# How much silicon did the nitride consume?

A plasma nitride film grown on silicon at 400 °C takes its silicon from the wafer beneath it. The task is to infer three quantities from surface readings: the film thickness $x$, the silicon recession $s$ (the depth of crystal consumed) and the film's mass density $\rho$. At each pause, cover what follows and commit to an answer before reading on.

## 1. The model and the data

The overall reaction is

$$3\,\mathrm{Si}+2\,\mathrm{N_2}\rightarrow \mathrm{Si_3N_4}.$$

If nitrogen arrives as atoms from the plasma, four N atoms replace the two molecules and the silicon count is unchanged. The premises are:

- The film is uniform and has the composition Si₃N₄.
- The film is laterally constrained: it covers the same area as the silicon it replaces.
- No silicon leaves the surface or arrives from elsewhere.
- All the nitrogen counted lies in the film.
- A neighbouring area, protected during growth and then uncovered without loss, preserves the original silicon level.

All lengths refer to the cooled sample at one measurement temperature. The growth temperature therefore enters no equation below.

The following readings were made up for this exercise and rounded as data are. Their errors are independent standard errors.

| Reading | Value | Standard error |
|---|---:|---:|
| Nitrogen atoms per area, $Q$ | 6.6 × 10¹⁵ cm⁻² | 2 × 10¹⁴ cm⁻² |
| Rise of film surface above original silicon, $H$ | 0.45 nm | 0.04 nm |
| Film thickness, $X$ | 1.50 nm | 0.05 nm |

The model silicon has an assumed atomic density $n_\mathrm{Si}$ = 5.0 × 10²² cm⁻³, treated as free of error until Section 6. Capital letters denote readings, and small letters denote the quantities to be inferred.

> **Pause and predict.** Does the film surface rise by the full film thickness?

It does not. The lower face of the film lies a depth $s$ below the original surface, so the upper face lies at

$$h=x-s.$$

## 2. From atoms to recession

> **Pause and predict.** Which reading gives the recession without any knowledge of the film density?

Count atoms over an area $A$. The film holds $QA$ nitrogen atoms and, by its composition, $3QA/4$ silicon atoms. These came from a crystal volume $As$ containing $n_\mathrm{Si}As$ atoms. Equating the two silicon counts gives the recession reading

$$S=\frac{3Q}{4n_\mathrm{Si}},\qquad \sigma_S=\frac{3\sigma_Q}{4n_\mathrm{Si}}.$$

The result is $S$ = 0.990 nm with standard error 0.030 nm. The film density has cancelled because the nitrogen dose already counts the atoms.

The density returns when recession is compared with thickness. Let $V_\mathrm{Si}$ be the volume per mole of Si atoms and $V_\mathrm{nit}$ the volume per mole of Si₃N₄ units. One mole of nitride consumes three moles of silicon. Since the areas are equal, the volume ratio is also the thickness ratio:

$$r\equiv\frac{s}{x}=\frac{3V_\mathrm{Si}}{V_\mathrm{nit}}.$$

With $m=3m_\mathrm{Si}+4m_\mathrm{N}$ the mass of one Si₃N₄ unit, $V_\mathrm{Si}=N_\mathrm{A}/n_\mathrm{Si}$ and $V_\mathrm{nit}=N_\mathrm{A}m/\rho$. Hence

$$r=\frac{3\rho}{n_\mathrm{Si}m},\qquad \rho=\frac{r\,n_\mathrm{Si}\,m}{3}.$$

At fixed composition, a less dense film consumes less silicon per unit thickness.

## 3. Three pairs, three estimates

Any two of $S$, $H$ and $X$ determine $r$. For $r=S/(S+H)$, differentiation gives

$$\frac{dr}{r}=(1-r)\left(\frac{dS}{S}-\frac{dH}{H}\right).$$

Independent errors add in squares, so

$$\sigma_r=r(1-r)\sqrt{\left(\frac{\sigma_S}{S}\right)^2+\left(\frac{\sigma_H}{H}\right)^2}.$$

The same procedure for the other pairs gives

$$r=\frac{S}{X}:\quad \sigma_r=r\sqrt{\left(\frac{\sigma_S}{S}\right)^2+\left(\frac{\sigma_X}{X}\right)^2},$$

$$r=1-\frac{H}{X}:\quad \sigma_r=\frac{H}{X}\sqrt{\left(\frac{\sigma_H}{H}\right)^2+\left(\frac{\sigma_X}{X}\right)^2}.$$

> **Pause and predict.** Which pair gives the smallest error in $r$?

| Pair used | $r$ | $\sigma_r$ |
|---|---:|---:|
| Dose and thickness | 0.660 | 0.030 |
| Dose and rise | 0.688 | 0.020 |
| Rise and thickness | 0.700 | 0.028 |

Dose and rise give the smallest error here. The factor $1-r$ reduces the effect of their relative errors.

The three estimates share readings, so they are not independent, and a plain average would ignore their correlations. A fit to the three original readings avoids this.

## 4. One fit to all readings

The fit has two unknowns, $s$ and $x$. Minimise

$$\chi^2=\frac{(S-s)^2}{\sigma_S^2}+\frac{(X-x)^2}{\sigma_X^2}+\frac{(H-x+s)^2}{\sigma_H^2}.$$

Define the closure mismatch and its variance by

$$\Delta=X-S-H,\qquad W=\sigma_S^2+\sigma_X^2+\sigma_H^2.$$

> **Pause and predict.** If $\Delta$ is positive, which way must the fit move $s$ and $x$?

Put $\lambda=(H-x+s)/\sigma_H^2$. Setting the derivatives with respect to $s$ and $x$ to zero gives

$$s=S-\lambda\sigma_S^2,\qquad x=X+\lambda\sigma_X^2.$$

Insert both into the definition of $\lambda$:

$$\lambda\sigma_H^2=H-X+S-\lambda(\sigma_X^2+\sigma_S^2),$$

so $\lambda=-\Delta/W$. The solution is

$$s=S+\frac{\sigma_S^2}{W}\Delta,\qquad x=X-\frac{\sigma_X^2}{W}\Delta.$$

The quadratic $\chi^2$ is strictly convex, so this stationary point is its minimum. A positive mismatch raises $s$ and lowers $x$, each in proportion to the variance of its own reading.

For the data, $\Delta$ = 0.0600 nm and $\sqrt W$ = 0.0707 nm. The fit gives

- recession $s$ = 1.00 nm,
- thickness $x$ = 1.47 nm,
- surface rise $h=x-s$ = 0.469 nm,
- recession ratio $r$ = 0.681.

Substitution into $\chi^2$ gives its minimum, $\Delta^2/W$ = 0.720. There are three readings and two fitted parameters, hence one degree of freedom. For Gaussian errors, a mismatch at least this large in magnitude has probability 0.40. At a significance level of 0.05, chosen for this exercise, the readings do not reject the model.

## 5. Carry the errors through

> **Pause and predict.** The fitted $s$ and $x$ depend on the same readings. Are their errors still independent?

Let $a=\sigma_S^2/W$ and $b=\sigma_X^2/W$. Written out in the readings, the solution is

$$s=(1-a)S+aX-aH,$$

$$x=bS+(1-b)X+bH.$$

The input variances are $aW$, $bW$ and $(1-a-b)W$ for $S$, $X$ and $H$. Summing squared coefficients times variances gives

$$\operatorname{Var}(s)=a(1-a)W,\qquad \operatorname{Var}(x)=b(1-b)W.$$

The products of coefficients give the covariance:

$$\operatorname{Cov}(s,x)=abW\left[(1-a)+(1-b)-(1-a-b)\right]=abW.$$

It is positive, so the fitted errors are correlated. The standard errors are 0.027 nm for $s$ and 0.035 nm for $x$.

For the ratio, $dr=(ds-r\,dx)/x$. To first order in the errors,

$$\sigma_r^2=\frac{\operatorname{Var}(s)+r^2\operatorname{Var}(x)-2r\operatorname{Cov}(s,x)}{x^2}.$$

This gives $\sigma_r$ = 0.018, smaller than the error from any of the three pairs. Leaving out the covariance would give 0.025, an overestimate.

The standard error $\sigma_H$ of the surface rise is varied in the plot of $\sigma_r$ for the three pairs and the fit, with the readings, $\sigma_S$ = 0.030 nm and $\sigma_X$ = 0.05 nm held fixed and the fit weights recalculated. Dose and rise form the best pair only up to $\sigma_H$ = 0.061 nm, beyond which dose and thickness do better. The fit stays below all three pairs over the whole range shown.

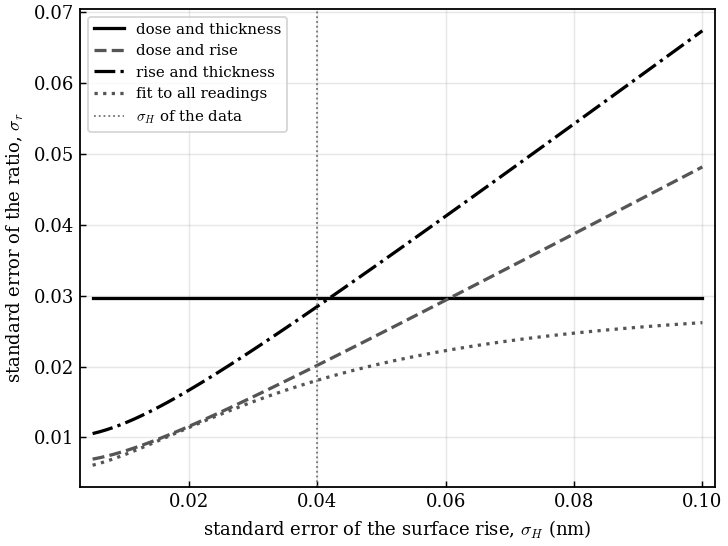

> **Pause and predict.** Suppose the standard error of one reading can be cut by a given fraction. For which reading does this sharpen $r$ most?

Insert the coefficients of $s$ and $x$ into $dr$:

$$\frac{\partial r}{\partial S}=\frac{1-a-rb}{x},\qquad
\frac{\partial r}{\partial X}=\frac{a-r(1-b)}{x},\qquad
\frac{\partial r}{\partial H}=-\frac{a+rb}{x}.$$

Each derivative squared, times the variance of its reading, is that reading's contribution to $\sigma_r^2$:

| Reading | Share of $\sigma_r^2$ |
|---|---:|
| Recession from dose, $S$ | 29 % |
| Thickness, $X$ | 9.1 % |
| Surface rise, $H$ | 61 % |

With the readings and the weights $a$ and $b$ held fixed, cutting one standard error by a given fraction lowers $\sigma_r^2$ in proportion to that reading's share. The surface rise contributes the largest share, so the same fractional cut sharpens $r$ most when made there.

## 6. Density and shared errors

The atomic masses are $m_\mathrm{Si}$ = 28.085 amu and $m_\mathrm{N}$ = 14.007 amu. The density formula of Section 2 gives

$\rho$ = 2.64 g/cm³, with standard error 0.070 g/cm³.

At fixed $n_\mathrm{Si}$ and composition, $\rho$ is proportional to $r$, so both have the same relative error.

For comparison, take a dense model nitride with an assumed density of 3.1 g/cm³. Its recession ratio is 0.798, which lies 6.5 standard errors $\sigma_r$ above the fitted value. At the fitted thickness, that ratio would imply a recession of 1.17 nm instead of 1.00 nm.

> **Pause and predict.** Suppose the film holds more nitrogen per silicon atom than Si₃N₄ does. Is the inferred recession ratio then too high or too low?

Let the true atomic ratio N/Si be $(4/3)(1+\delta)$. The same dose then corresponds to less silicon, and $S$ becomes $S/(1+\delta)$. With the fit weights $a$ and $b$ held fixed, the first-order correction is

$$\delta r=-\delta\,S\,\frac{\partial r}{\partial S}.$$

For an assumed $\delta$ of 5 %, the correction is −0.016. The original ratio was therefore too high. The table of random errors does not contain this shift, and repeating the readings with the same assumed composition does not remove it.

An error in $n_\mathrm{Si}$ acts on $S$ in the same way, but it also enters the density formula directly. If $n_\mathrm{Si}$ is raised by a small fraction $\delta$ at fixed composition and weights, then

$$\frac{\delta\rho}{\rho}=\delta\,(1-\kappa),\qquad \kappa=\frac{S}{r}\frac{\partial r}{\partial S}.$$

Here $1-\kappa$ = 0.53. The lower recession ratio cancels part of the direct increase in density.

## 7. The inferred film

| Parameter | Inferred value | Standard error |
|---|---:|---:|
| Thickness $x$ | 1.47 nm | 0.035 nm |
| Recession $s$ | 1.00 nm | 0.027 nm |
| Ratio $r=s/x$ | 0.681 | 0.018 |
| Density $\rho$ | 2.64 g/cm³ | 0.070 g/cm³ |

These values belong to the model with the assumed $n_\mathrm{Si}$ and the composition Si₃N₄. Within it, each nanometre of nitride consumes 0.681 nm of silicon and raises the surface by 0.319 nm.